Dear colleague,

The oxidation-induced stacking-fault ring in your crystal has a radius that follows from the pull rate and the temperature gradient at the growth interface:
\begin{equation}
r_{\rm ring}=R\,\sqrt{\frac{1}{b}\left(\frac{v}{x_{\rm ring}G_0}-1\right)} .
\label{main}
\end{equation}
Here $R$ is the crystal radius, $v$ the pull rate, $G_0$ the axial gradient on the axis, $b$ the relative rise of the gradient from axis to edge, and $x_{\rm ring}$ the value of $v/G$ that marks the ring. The derivation has two parts. The first shows, within a point-defect model, that one value of $v/G$ belongs to the ring. The second turns that value into a radius. At the end I apply the result to your pull-rate step.

These are the conventions. The coordinate $z$ runs from the flat solid--liquid interface into the crystal, and $r$ is the distance from the axis. Seen from the interface, the crystal moves towards positive $z$ with speed $v>0$, equal to the pull rate. The symbol $G(r)>0$ is the magnitude of the axial temperature gradient in the solid at the interface. Vacancies have concentration $C_V$ and diffusivity $D_V$, self-interstitials $C_I$ and $D_I$.

The transport model rests on five premises.
\begin{enumerate}
\item Growth is steady, and defects move along $z$ by diffusion and by the motion of the crystal. Radial diffusion and drift in the temperature gradient are left out, so each radius is a separate column.
\item In each column the temperature obeys $1/T=1/T_m+Gz/T_m^2$, where $T_m$ is the melting temperature. Differentiation at $z=0$ gives $dT/dz=-G$, as the definition of $G$ requires.
\item Vacancies and interstitials recombine and form in pairs so fast that $C_VC_I$ equals its equilibrium value at the local temperature. At the interface each species has its own equilibrium concentration, $C_{V0}$ or $C_{I0}$. There are no other sources or sinks in the region treated.
\item The diffusivities are constants with $D_I>D_V>0$. The equilibrium concentrations follow Arrhenius laws, and the mean of the two formation energies is $E>0$.
\item The steady profile of $C_V-C_I$ tends to a constant far from the interface. The ring lies where this constant, the residual vacancy excess, has a fixed value $C^*>0$.
\end{enumerate}
The last premise treats the ring as a thin circle. It also implies that the oxygen content, the later cooling and the oxidation test are the same for the wafers compared, so that the same $C^*$ applies to all of them.

We begin with the balance of defects. In the frame of the interface the fluxes are $J_V=vC_V-D_V\,dC_V/dz$ and $J_I=vC_I-D_I\,dC_I/dz$. If $w$ is the net rate of pair recombination per volume, the steady balances read
\begin{equation}
\frac{dJ_V}{dz}=-w,\qquad \frac{dJ_I}{dz}=-w .
\end{equation}
Recombination removes one defect of each kind, so subtraction eliminates $w$. The difference $J=J_V-J_I$ is therefore independent of $z$. With the excess $\Delta=C_V-C_I$ and the combination
\begin{equation}
F=D_VC_V-D_IC_I ,
\end{equation}
this conserved flux is $J=v\Delta-dF/dz$.

Now replace $z$ by $s=Gz$, which has the dimension of a temperature. Since $d/dz=G\,d/ds$, division by $G$ gives
\begin{equation}
x\Delta-\frac{dF}{ds}=\frac{J}{G},\qquad x=\frac{v}{G}.
\label{flux}
\end{equation}
The equilibrium product is also a function of $s$ alone. The two Arrhenius factors multiply to $\exp[-(2E/k)(1/T-1/T_m)]$, where $k$ is Boltzmann's constant, and the temperature premise turns this into
\begin{equation}
P(s)=C_VC_I=C_{V0}C_{I0}\,e^{-2as},\qquad a=\frac{E}{kT_m^2}.
\label{product}
\end{equation}
Thus $v$ and $G$ enter the problem through their ratio $x$. The flux constant on the right of (\ref{flux}) is not a further datum, because the far end of the column fixes it, as follows.

Let $\Delta_\infty$ be the limit of $\Delta$ for large $s$. There $P$ tends to zero, and $C_V$ and $C_I$ tend to finite values, so $F$ tends to a finite value too. According to (\ref{flux}), $dF/ds$ tends to the constant $x\Delta_\infty-J/G$. A constant other than zero would make $F$ grow without bound. Hence $J/G=x\Delta_\infty$, and
\begin{equation}
\frac{dF}{ds}=x\,(\Delta-\Delta_\infty).
\label{F}
\end{equation}

To use this equation we need $F$ in terms of $\Delta$ and $P$. Write $S=C_V+C_I$. From $S^2=\Delta^2+4P$ it follows that
\begin{equation}
C_V=\frac{S+\Delta}{2},\qquad C_I=\frac{S-\Delta}{2},\qquad S=\sqrt{\Delta^2+4P}.
\end{equation}
The derivatives of $S$ are $\Delta/S$ with respect to $\Delta$ and $2/S$ with respect to $P$. The derivatives of $F$ are therefore
\begin{equation}
\frac{\partial F}{\partial\Delta}=\frac{D_VC_V+D_IC_I}{S}\equiv D_{\rm eff}>0,\qquad
\frac{\partial F}{\partial P}=-\frac{D_I-D_V}{S}<0 .
\end{equation}
The chain rule then converts (\ref{F}) into an equation for the excess itself:
\begin{equation}
D_{\rm eff}\frac{d\Delta}{ds}=x(\Delta-\Delta_\infty)+\frac{D_I-D_V}{S}\,\frac{dP}{ds}.
\label{ode}
\end{equation}
The last term is negative, since $P$ falls with $s$. All profiles start from the same value $\Delta(0)=C_{V0}-C_{I0}$.

You may ask whether one ratio $x$ could leave two different residual excesses. Suppose that it did, with $\Delta_{\infty A}>\Delta_{\infty B}$. Wherever profiles $A$ and $B$ meet, they share $\Delta$, $P$, $S$ and $D_{\rm eff}$. Equation (\ref{ode}) then makes the slope of $A$ smaller than that of $B$. They meet at $s=0$, so $A$ lies below $B$ immediately afterwards. To meet again, $A$ would have to come up to $B$ from below with a slope at least as large, which is excluded. So $A$ stays below $B$, and its limit cannot exceed that of $B$. This contradicts the supposition. The residual excess is a function $\Delta_\infty(x)$.

We also need the converse, that a given excess belongs to one ratio. I shall show more, namely that $\Delta_\infty(x)$ increases strictly with $x$. The proof takes three steps.

First, $\Delta>\Delta_\infty$ at every finite $s$. If $\Delta\le\Delta_\infty$ held at some point, both terms on the right of (\ref{ode}) would be zero or negative, the second strictly negative. The excess would fall there and, being below $\Delta_\infty$, would go on falling. It could not then approach $\Delta_\infty$.

Second, take two ratios $x_1>x_2$ and suppose that $\Delta_{\infty1}\le\Delta_{\infty2}$. At any point where the two profiles meet, (\ref{ode}) gives
\begin{equation}
\begin{array}{rcl}
D_{\rm eff}\left(\Delta_1'-\Delta_2'\right)&=&x_1(\Delta-\Delta_{\infty1})-x_2(\Delta-\Delta_{\infty2})\\[2pt]
&\ge&(x_1-x_2)(\Delta-\Delta_{\infty2})>0 ,
\end{array}
\end{equation}
where the prime denotes $d/ds$ and the last inequality uses the first step. Profile 1 therefore rises above profile 2 at $s=0$ and, by the argument about meetings, stays above it. Its limit is at least as large, so the supposition leaves one possibility: $\Delta_{\infty1}=\Delta_{\infty2}$.

Third, equality is excluded too. Integration of (\ref{F}) over the whole column gives
\begin{equation}
F(\infty)-F(0)=x\int_0^\infty(\Delta-\Delta_\infty)\,ds .
\label{integral}
\end{equation}
If the two limits were equal, the left side would be the same for both ratios, since $F(0)$ is fixed by the interface and $F(\infty)$ by $\Delta_\infty$. On the right, however, profile 1 has the larger factor $x$ and the larger positive integral. The two sides cannot agree for both profiles. Hence $x_1>x_2$ implies $\Delta_{\infty1}>\Delta_{\infty2}$.

The consequence for your wafers is direct. If the excess $C^*$ is reached in the crystal, it is reached at one ratio, which we call $x_{\rm ring}$:
\begin{equation}
\Delta_\infty(x_{\rm ring})=C^*\quad\Longleftrightarrow\quad \frac{v}{G(r_{\rm ring})}=x_{\rm ring}.
\label{criterion}
\end{equation}
A larger $v/G$ leaves more vacancies than the ring value, a smaller one leaves fewer.

The same equations place the ring relative to the boundary at which the residual excess vanishes. Let $C_{V0}>C_{I0}$ and $D_IC_{I0}>D_VC_{V0}$. Try profiles in which both concentrations fall as $e^{-as}$ from their interface values. Their product satisfies (\ref{product}), and their difference tends to zero. Inserted in (\ref{F}) with $\Delta_\infty=0$, they require
\begin{equation}
-a\,(D_VC_{V0}-D_IC_{I0})=x\,(C_{V0}-C_{I0}),
\end{equation}
since the common factor $e^{-as}$ cancels. The critical ratio is thus
\begin{equation}
x_c=\frac{E}{kT_m^2}\;\frac{D_IC_{I0}-D_VC_{V0}}{C_{V0}-C_{I0}} .
\end{equation}
Because $\Delta_\infty$ increases with $x$ and $C^*$ is positive, $x_{\rm ring}>x_c$. The ring lies on the vacancy side of the boundary.

We now come to the geometry. Let the gradient at the interface vary across the crystal as
\begin{equation}
G(r)=G_0\left(1+b\,\frac{r^2}{R^2}\right),\qquad b>0,\quad 0\le r\le R .
\label{gradient}
\end{equation}
This is the premise about the hot zone. The gradient rises from $G_0$ on the axis to $G_0(1+b)$ at the edge, so $v/G(r)$ falls strictly with $r$. It can equal $x_{\rm ring}$ at one radius at most, and there is at most one ring. Inside it $v/G$ exceeds $x_{\rm ring}$ and the residual excess is above $C^*$; outside it the excess is below $C^*$.

Insert (\ref{gradient}) into (\ref{criterion}) and multiply by the positive quantity $G(r_{\rm ring})/(x_{\rm ring}G_0)$:
\begin{equation}
1+b\,\frac{r_{\rm ring}^2}{R^2}=\frac{v}{x_{\rm ring}G_0}.
\end{equation}
Subtract 1, divide by $b$, and take the non-negative root, because a radius is not negative. The result is (\ref{main}).

The root must also satisfy $0\le r_{\rm ring}\le R$. The lower bound requires $v\ge v_{\rm in}$ and the upper bound $v\le v_{\rm out}$, where
\begin{equation}
v_{\rm in}=x_{\rm ring}G_0,\qquad v_{\rm out}=x_{\rm ring}G_0(1+b).
\label{limits}
\end{equation}
As the pull rate is lowered, the ring enters at the edge at $v_{\rm out}$ and shrinks to the centre at $v_{\rm in}$. Below $v_{\rm in}$ every column has an excess smaller than $C^*$, and above $v_{\rm out}$ every column has a larger one. In both cases there is no ring on the wafer.

With these two rates the formula takes a shape that suits a plot of your data:
\begin{equation}
\frac{r_{\rm ring}^2}{R^2}=\frac{v-v_{\rm in}}{v_{\rm out}-v_{\rm in}} .
\label{linear}
\end{equation}
The area enclosed by the ring is linear in the pull rate. If you plot $r_{\rm ring}^2$ against $v$ for sections with the same $G_0$, $b$ and $x_{\rm ring}$, the points lie on a straight line that meets zero at $v_{\rm in}$ and $R^2$ at $v_{\rm out}$.

Two sections of one crystal determine this line. Let the rates $v_1>v_2$ give rings of radii $r_1$ and $r_2$. Subtracting (\ref{linear}) for the two sections gives the difference of the limiting rates, and eliminating that difference gives the lower rate:
\begin{equation}
v_{\rm out}-v_{\rm in}=\frac{R^2(v_1-v_2)}{r_1^2-r_2^2},\qquad
v_{\rm in}=\frac{v_2r_1^2-v_1r_2^2}{r_1^2-r_2^2}.
\label{inverse}
\end{equation}
Their quotient is $b$. The two radii thus yield $b$ and the product $x_{\rm ring}G_0$. They do not separate $x_{\rm ring}$ from $G_0$, since (\ref{main}) contains these two as a product. A separate value of either one gives the other.

For control of the pull rate you need the slope. Differentiating (\ref{linear}) gives
\begin{equation}
\frac{dr_{\rm ring}}{dv}=\frac{R^2}{2\,r_{\rm ring}\,(v_{\rm out}-v_{\rm in})}
=\frac{R^2}{2\,b\,x_{\rm ring}G_0\,r_{\rm ring}} .
\label{slope}
\end{equation}
The slope is positive and varies as $1/r_{\rm ring}$, so a given small change of $v$ displaces a small ring further than a large one. It also varies as $1/b$. A flatter gradient makes the ring radius more sensitive to the pull rate, and it narrows the interval of rates in which the wafer carries a ring.

If your ring has a visible width, let it cover the ratios from $x_-$ to $x_+>x_-$ instead of one value. Its outer edge belongs to $x_-$ and its inner edge to $x_+$. With (\ref{main}) applied to each edge, the area of the annulus is
\begin{equation}
A=\frac{\pi R^2v}{bG_0}\left(\frac{1}{x_-}-\frac{1}{x_+}\right),
\end{equation}
as long as both edges lie in the crystal. At fixed $G_0$ and $b$ this area is proportional to the pull rate.

A pull-rate step adds two premises. The wafers come from lengths of crystal on either side of the step whose point-defect profiles were steady, so material that crossed the near-interface region during the change of rate is excluded. The gradient $G(r)$ is taken to be the same before and after the step. If it differs, (\ref{main}) still holds for each section with that section's own $G_0$ and $b$, but (\ref{inverse}) no longer follows.

Here is the illustration for your crystal. Its diameter is 200~mm, so $R$ is 100~mm, and the pull rate steps from 1.0 to 0.7~mm/min. For the model I assume $x_{\rm ring}$ = 0.16~mm$^2$/(K\,min), $G_0$ = 4~K/mm and $b$ = 0.6. Equation (\ref{limits}) gives $v_{\rm in}$ = 0.640~mm/min and $v_{\rm out}$ = 1.024~mm/min. Both pull rates lie between these limits, so both sections carry a ring:
\begin{center}
\begin{tabular}{lcc}
 & before the step & after the step\\
\hline
pull rate (mm/min) & 1.0 & 0.7\\
gradient at the ring, $v/x_{\rm ring}$ (K/mm) & 6.25 & 4.38\\
ring radius (mm) & 96.8 & 39.5\\
enclosed fraction of the wafer area & 0.938 & 0.156\\
shift for a rise of 0.01~mm/min (mm) & 1.34 & 3.29\\
\end{tabular}
\end{center}
The last row is the first-order shift from (\ref{slope}). In this model the step moves the ring inwards by 57.3~mm.

The curve of pull rate against ring radius is flat near the axis and steepens towards the edge, so the same small change of $v$ displaces a small ring further than a large one. The horizontal lines mark the pull rates before and after the step, and each meets the curve at the ring radius of its section. The curve is drawn for fixed $R$ = 100~mm, $x_{\rm ring}$ = 0.16~mm$^2$/(K\,min), $G_0$ = 4~K/mm and $b$ = 0.6.

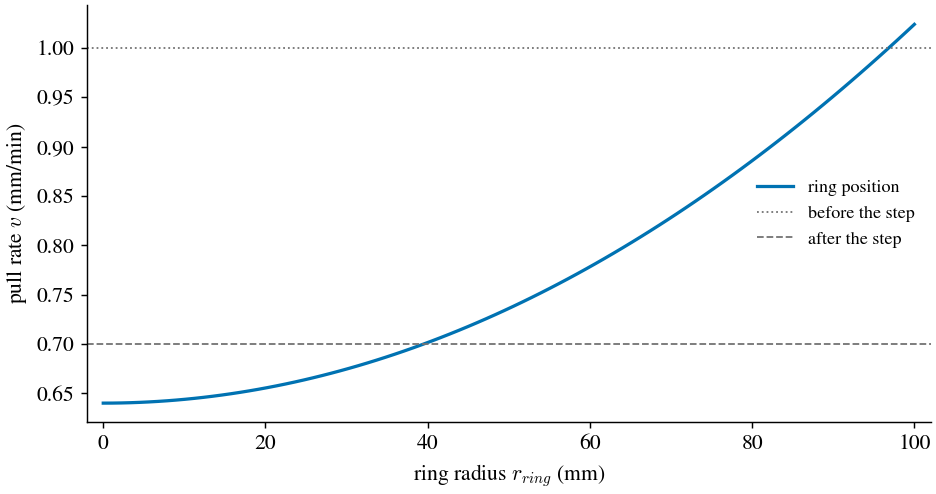

